# Limits and scaling of the Dutta–Horn relation

**Student:** The Dutta–Horn relation turns a temperature slope of the noise into a frequency slope. Why should the two be tied together?

**Lecturer:** Because both move the same window across a distribution of barriers. Take a model of an amorphous InGaZnO thin-film transistor in which independent traps exchange single electrons with the channel. Let $N$ be the number of channel electrons. A trap of mean occupancy $p$ and relaxation time $\tau$ gives $N$ the autocovariance $p(1-p)e^{-|t|/\tau}$.

Let $S$ be the one-sided spectrum of $N$, so that $\int_0^\infty S\,df$ is the variance, and let $\omega=2\pi f$. The cosine transform gives each trap the spectrum $4p(1-p)\tau/(1+\omega^2\tau^2)$. Now set $\tau=\tau_0e^{E/kT}$, with $k$ the Boltzmann constant, and let $D(E)\,dE$ be the variance from barriers in $dE$. Both $\tau_0$ and $D$ are taken independent of temperature. With

$$\ell=-\ln(\omega\tau_0),\qquad E^*=kT\ell,\qquad x=\ln(\omega\tau)=\frac{E-E^*}{kT},$$

the sum over traps becomes

$$fS=\frac{kT}{\pi}\int_{-\infty}^{\infty}D(E^*+kTx)\,\operatorname{sech}x\,dx .$$

The window $\operatorname{sech}x$ is centred on $E^*$ and has a width of order $kT$. Its area is $\pi$, so a $D$ that is smooth on the scale $kT$ gives $S=kT\,D(E^*)/f$.

**Student:** And the slope?

**Lecturer:** Define $\alpha=-\partial\ln S/\partial\ln f$ and $\theta=\partial\ln S/\partial\ln T$. Since $\partial E^*/\partial\ln f=-kT$ and $\partial E^*/\partial\ln T=E^*$,

$$\alpha=1+kT\frac{D'}{D},\qquad \theta=1+E^*\frac{D'}{D},$$

with $D$ and $D'$ taken at $E^*$. Eliminating $D'/D$ gives

$$\alpha=1-\frac{\theta-1}{\ln(\omega\tau_0)} .$$

## Counting the groups

**Student:** "Smooth" is a vague word. I want to know when this fails.

**Lecturer:** Then give $D$ a width. Take a Gaussian of total variance $\sigma^2$, centre $E_m$ and standard deviation $w$, defined on the whole energy axis:

$$D(E)=\frac{\sigma^2}{w\sqrt{2\pi}}\,e^{-(E-E_m)^2/2w^2}.$$

The quantity $fS/\sigma^2$ is a pure number. Dimensional analysis lets it depend on $\omega\tau_0$, $E_m/kT$ and $w/kT$. The integral needs two combinations of these:

$$y=\ln(\omega\tau_m),\quad \tau_m=\tau_0e^{E_m/kT},\qquad s=\frac{w}{kT},$$

$$\frac{fS}{\sigma^2}=F(y,s)=\frac1\pi\int_{-\infty}^{\infty}\frac{e^{-z^2/2}}{\sqrt{2\pi}}\,\operatorname{sech}(y+sz)\,dz .$$

Multiplying $\tau_0$ by a factor therefore changes $fS$ just as multiplying $f$ by that factor does. Also, $F$ is even in $y$, because the Gaussian and the sech are both even.

## Broad and narrow distributions

**Student:** Start with the width, then. What is the first correction for a broad distribution?

**Lecturer:** Expand $D$ about $E^*$. The odd term vanishes, and $\int x^2\operatorname{sech}x\,dx=\pi^3/4$, so

$$fS=kT\left[D+\frac{\pi^2}{8}(kT)^2D''+\dots\right].$$

For the Gaussian, with $u=(E^*-E_m)/w=-y/s$, this reads

$$F\simeq\frac{e^{-u^2/2}}{s\sqrt{2\pi}}\left[1+\frac{\pi^2}{8s^2}(u^2-1)\right]\qquad(s\to\infty,\ u\text{ fixed}).$$

In the opposite limit, expand the sech about $y$ instead:

$$F\simeq\frac{\operatorname{sech}y}{\pi}\left[1+\frac{s^2}{2}\left(1-2\operatorname{sech}^2y\right)\right]\qquad(s\to0,\ y\text{ fixed}).$$

Its leading term is the Lorentzian of a single relaxation time $\tau_m$.

**Student:** Where does one take over from the other?

**Lecturer:** At the centre, $y=0$, the leading terms are $1/(s\sqrt{2\pi})$ and $1/\pi$. They meet at $s=\sqrt{\pi/2}$, or $kT=w\sqrt{2/\pi}$. There the full integral is 0.669 times their common value.

## Low and high frequency

**Student:** A Gaussian has tails. Does the spectrum ever become white?

**Lecturer:** Yes. For $y\to-\infty$ at fixed $s$, use $\operatorname{sech}v=2e^v(1-e^{2v}+\dots)$ and average over the Gaussian:

$$F\simeq\frac2\pi e^{y+s^2/2}\left[1-e^{2y+4s^2}\right],\qquad S\to4\sigma^2\tau_me^{s^2/2}.$$

Evenness gives the other side:

$$F\simeq\frac2\pi e^{-y+s^2/2}\left[1-e^{-2y+4s^2}\right]\qquad(y\to+\infty),$$

so $S\propto1/f^2$. At fixed $f$ and $T$, the same formulas say that $S\propto\tau_0e^{E_m/kT}$ for small $\tau_m$, and that $S$ is proportional to the inverse of this product for large $\tau_m$.

**Student:** The correction reaches one at $y=-2s^2$. Is that the crossover?

**Lecturer:** No, that marks where the expansion has lost its use. Look at $y=-s^2$. Write $\operatorname{sech}v=2e^v/(1+e^{2v})$ and complete the square with $z=s+v'$. What remains beside the white value is the average of $1/(1+e^{2sv'})$ over a standard normal $v'$. The values at $v'$ and $-v'$ add to one, so the average is one half. The spectrum is at half its white value there, whatever $s$ is. The two crossover frequencies are

$$f_\mp=\frac{e^{\mp s^2}}{2\pi\tau_m},$$

and at $f_+$ the spectrum is half its $1/f^2$ asymptote.

**Student:** Does the smooth-$D$ formula know about these points?

**Lecturer:** Its slope is $\alpha=1-u/s=1+y/s^2$, which reaches 0 at $f_-$ and 2 at $f_+$. For $s\gg1$ the bracket's correction is of order one at both points, since $u^2=s^2$ there. The smooth formula therefore needs $s\gg1$ and $|y|\ll s^2$.

## What the relation itself neglects

**Student:** So the relation is no better than the smooth formula it came from.

**Lecturer:** Test that by differentiating before approximating. Let $\langle\cdot\rangle$ be the average with weight $D\operatorname{sech}x$. At fixed $E$, $\partial x/\partial\ln f=1$ and $\partial x/\partial\ln T=-(x+\ell)$, so

$$\alpha=1+\langle\tanh x\rangle,\qquad \theta=\ell\,\langle\tanh x\rangle+\langle x\tanh x\rangle .$$

The first equation keeps $\alpha$ between 0 and 2. Together they give

$$\alpha=1-\frac{\theta-m}{\ln(\omega\tau_0)},\qquad m=\langle x\tanh x\rangle .$$

The Dutta–Horn relation replaces $m$ by 1. For constant $D$ this is correct, by an integration by parts. Otherwise the estimate $\alpha_{DH}$ is off by

$$\alpha_{DH}-\alpha=\frac{m-1}{\ell}\simeq\frac{\pi^2}{4\ell}\,\frac{(kT)^2D''}{D}=\frac{\pi^2(u^2-1)}{4\ell s^2}.$$

The smooth slope $1-u/s$ lacks a different term, $+\pi^2u/(4s^3)$, which has no $\ell$ in its denominator. As $\omega\tau_0\to1$, $\ell$ goes to zero and the relation loses its use unless $m=1$.

**Student:** Then if my data obey the relation, I have shown that the barriers are broadly distributed.

**Lecturer:** Try $s\to0$, a single relaxation time. Then $m=y\tanh y$ and the error is $(y\tanh y-1)/\ell$. It vanishes at $|y|=$ 1.20, a factor of 3.32 from the corner frequency $1/(2\pi\tau_m)$. Agreement at one frequency and temperature therefore does not establish a broad distribution.

**Student:** One more objection. Trap levels are spread in energy, so warming the device brings more of them into play.

**Lecturer:** That changes a premise. Suppose the levels $\varepsilon$ have a flat density, the barriers are independent of $\varepsilon$, and the Fermi level is fixed. With Fermi–Dirac occupancy $p$, $\int p(1-p)\,d\varepsilon=kT$, so $D$ gains a factor $T$ and $\theta$ rises by one. The relation becomes $\alpha=1-(\theta-2)/\ln(\omega\tau_0)$. Keeping the old form would make $\alpha$ too large by $1/\ell$.

## Numbers for the transistor model

**Student:** Put numbers in, with the original premise.

**Lecturer:** Take $f=$ 10 Hz, $T=$ 300 K and a channel area of 10⁻⁶ cm². Everything else is an assumed model parameter: a density of active traps of 10¹⁰ cm⁻², each with $p=1/2$; $\tau_0=$ 10⁻¹² s; $E_m=$ 0.55 eV; and $w=$ 0.08 eV. The variance is $\sigma^2=$ 2500.

| Quantity | Value |
|---|---|
| $kT$ | 25.9 meV |
| $w\sqrt{2/\pi}$, width crossover | 63.8 meV |
| $\ell$ | 23.5 |
| $E^*$ | 0.607 eV |
| $s$ | 3.09 |
| $f_-$ | 0.00636 Hz |
| $f_+$ | 1.32 × 10⁶ Hz |
| $S$, full integral | 23.5 Hz⁻¹ |
| $S$, from $kT\,D(E^*)/f$ | 24.9 Hz⁻¹ |

The thermal energy lies below the width crossover, and the chosen frequency lies between $f_-$ and $f_+$.

**Student:** And the slopes?

**Lecturer:** The full integral gives $\theta=$ −3.56 and $\alpha=$ 0.811. Feeding that $\theta$ into the Dutta–Horn relation gives 0.806, whereas the smooth slope $1-u/s$ gives 0.769. At this frequency and temperature the relation is closer to the full slope than the smooth formula from which we derived it.

The Dutta–Horn estimate, fed with the full $\theta$, and the smooth slope $1-u/s$ are compared with the full $\alpha$ as functions of frequency, at $T=$ 300 K with $\tau_0=$ 10⁻¹² s, $E_m=$ 0.55 eV and $w=$ 0.08 eV. The smooth slope runs straight through 0 at $f_-$ and 2 at $f_+$, while the full slope bends and stays between these values. At both crossover frequencies the Dutta–Horn estimate lies closer to the full slope than the smooth one does.

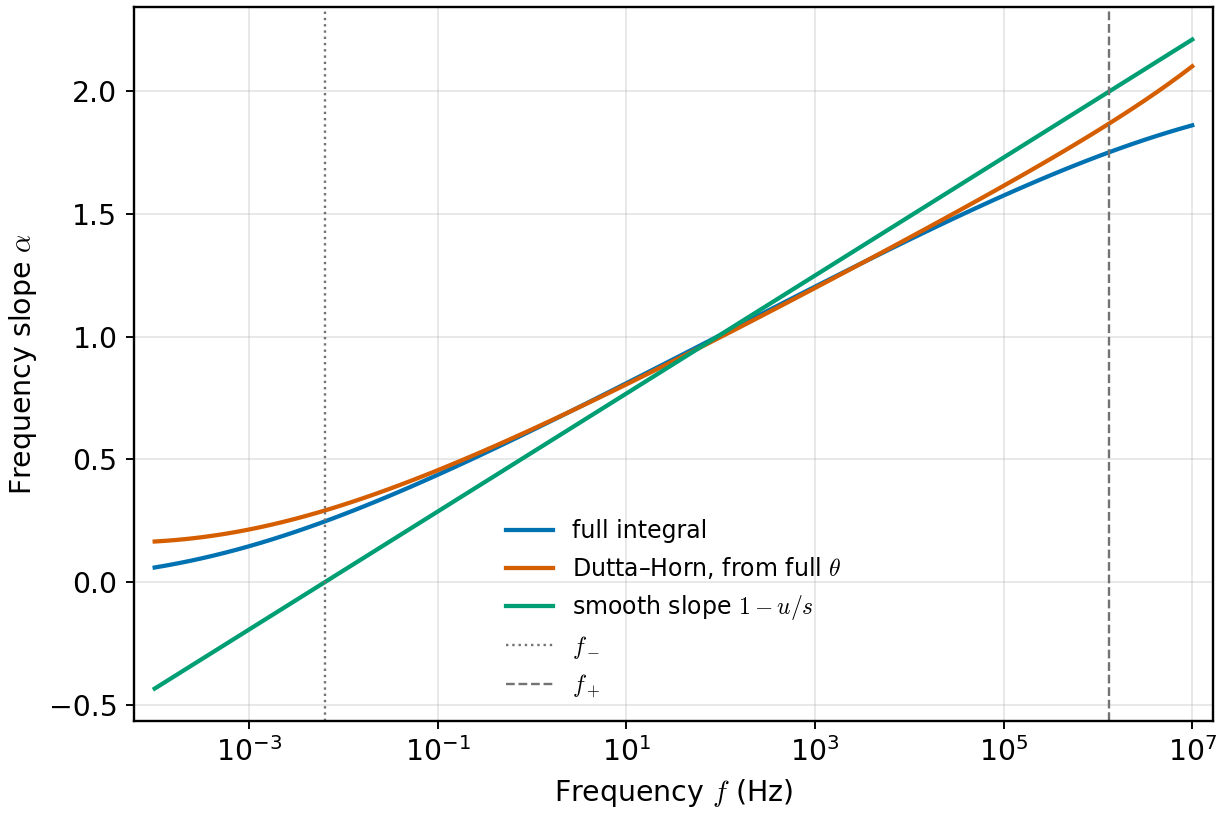

## Cold and hot

**Student:** Temperature sits in both $y$ and $s$. What happens if I sweep it at fixed frequency?

**Lecturer:** Take $\ell>0$. For $T\to0$, $E^*$ goes to zero and $s$ diverges, so

$$S\simeq\frac{\sigma^2kT}{fw\sqrt{2\pi}}\,e^{-E_m^2/2w^2}\left[1+\frac{\ell E_m}{w^2}kT\right].$$

The correction reaches one at $T=w^2/(k\ell E_m)$, here 5.75 K. For $T\to\infty$, $y\to-\ell$ and $s\to0$, so

$$S\simeq\frac{\sigma^2}{\pi f}\operatorname{sech}\ell\left[1+\frac{E_m}{kT}\tanh\ell\right].$$

The entry into the white regime lies between these limits. Setting $y=-s^2$ gives $\ell(kT)^2-E_mkT-w^2=0$, with the positive root

$$kT_w=\frac{E_m+\sqrt{E_m^2+4\ell w^2}}{2\ell},$$

here $T_w=$ 371 K.

**Student:** Then cooling must take me into the $1/f^2$ regime.

**Lecturer:** Check the other crossover. Setting $y=+s^2$ gives $\ell(kT)^2-E_mkT+w^2=0$, which has no real root when $4\ell w^2>E_m^2$. Our parameters satisfy that inequality, so $f$ stays below $f_+$ at every temperature. Cooling lowers $1/\tau_m$, but it also widens the spread of relaxation times, and here the spread wins.